**On "the couplings are equal".** A bright level $E_s$ couples to dark levels $n\varepsilon$, $n=0,\pm1,\dots$, through real $v_n$; dark levels do not couple to each other. The eigenvalues and bright-state weights are

$$E-E_s=\sum_n\frac{v_n^2}{E-n\varepsilon},\qquad w(E)=\Big[1+\sum_n\frac{v_n^2}{(E-n\varepsilon)^2}\Big]^{-1}.$$

If $v_n=v$ on the whole infinite ladder, the sums close:

$$E-E_s=\frac{\pi v^2}{\varepsilon}\cot\frac{\pi E}{\varepsilon},\qquad w=\frac{v^2}{(E-E_s)^2+v^2+(\pi v^2/\varepsilon)^2}.$$

**On "the decay is exponential".** Set $E_s=0$ and start in the bright state. Eliminating the dark amplitudes gives

$$\dot a(t)=-\int_0^t K(\tau)\,a(t-\tau)\,d\tau,\qquad K(\tau)=\frac1{\hbar^2}\sum_n v_n^2e^{-in\varepsilon\tau/\hbar}.$$

Here the assumption enters. Equal couplings make $K$ a comb of delta functions at multiples of $T=2\pi\hbar/\varepsilon$, each of strength $\Gamma/\hbar$, with $\Gamma=2\pi v^2/\varepsilon$. Half of the tooth at $\tau=0$ lies inside the integral, so $\dot a=-\Gamma a/2\hbar$ and $P=|a|^2=e^{-\Gamma t/\hbar}$ for $0\le t<T$. At $T$ the next tooth starts the recurrence.

**On dropping it.** Let the couplings fade away from the bright level: $v_n^2=v^2W^2/(W^2+n^2\varepsilon^2)$. For $0\le\tau\le T$ the Fourier sum is

$$K=\frac{\Gamma W}{2\hbar^2}\Big[e^{-W\tau/\hbar}+\frac{2\cosh(W\tau/\hbar)}{e^{WT/\hbar}-1}\Big].$$

The tooth has acquired a width $\hbar/W$. Up to $T/2$ the second term in the bracket is at most $e^{-z}\coth z$, with $z=\pi W/\varepsilon$; it is dropped below. Differentiating the integral equation then gives

$$\ddot a+\frac W\hbar\dot a+\frac{\Gamma W}{2\hbar^2}a=0,\qquad a(0)=1,\quad\dot a(0)=0.$$

With $q=\sqrt{1-2\Gamma/W}$ and $2\Gamma<W$,

$$a=\frac{(1+q)e^{-(1-q)Wt/2\hbar}-(1-q)e^{-(1+q)Wt/2\hbar}}{2q}.$$

**On the first correction.** Hold $\Gamma t/\hbar>0$ fixed and expand in $\Gamma/W$. The fast exponential vanishes faster than any power, leaving

$$P\simeq e^{-\Gamma t/\hbar}\Big[1+\frac{\Gamma}{W}\Big(1-\frac{\Gamma t}{2\hbar}\Big)\Big].$$

To this order the decay starts late, runs faster by the factor $1+\Gamma/2W$, and crosses the golden-rule curve at $t=2\hbar/\Gamma$.

**On its size.** Take two model precursor molecules for vapour deposition, each with an acetylenic C–H stretch as bright level, one with a carbon centre and one with a silicon centre. Energies are quoted as wavenumbers $E/hc$. Both have assumed $\varepsilon=$ 0.04 cm⁻¹ and $W=$ 0.3 cm⁻¹; the assumed couplings $v$ differ. The recurrence time is $T=$ 834 ps, and the bound on the dropped term is 5.9 × 10⁻¹¹. The last two columns give the change of $P$ at $t=\hbar/\Gamma$ relative to $e^{-1}$.

| Centre | $v$ (cm⁻¹) | $\hbar/\Gamma$ (ps) | First correction (%) | Full solution for $a$ (%) |
|---|---|---|---|---|
| C | 0.02 | 84.5 | 10.5 | 15.9 |
| Si | 0.01 | 338 | 2.62 | 2.88 |

At equal $\varepsilon$ and $W$ the first correction scales as $v^2$, so the more weakly coupled silicon model lies closer to the golden rule. These percentages belong to the assumed models.

The expansion in $\Gamma/W$ at fixed $\Gamma t/\hbar>0$ is compared here with the full solution for $a$, for the carbon model with $v=$ 0.02 cm⁻¹, $\varepsilon=$ 0.04 cm⁻¹ and $W=$ 0.3 cm⁻¹. The full solution starts on the golden rule, rises above it and crosses it slightly later than the first correction does at $t=2\hbar/\Gamma$. The first correction misses the start, where the fast exponential has not yet died out.

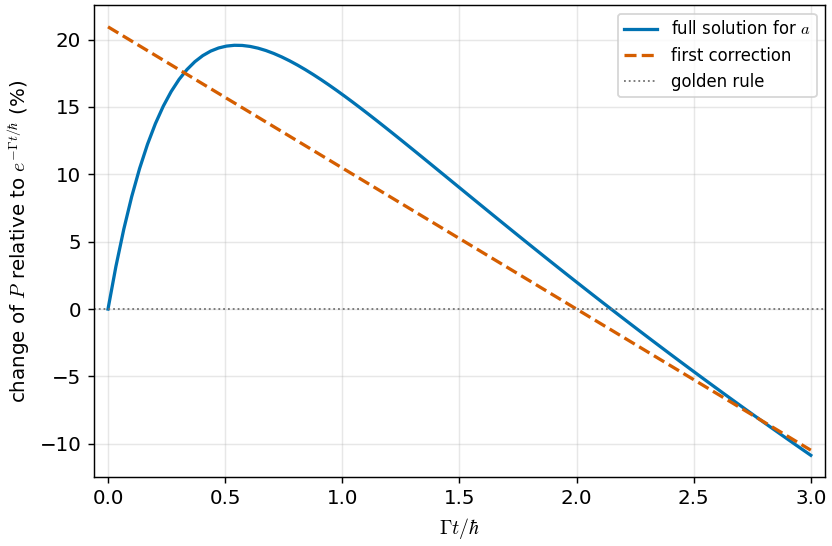

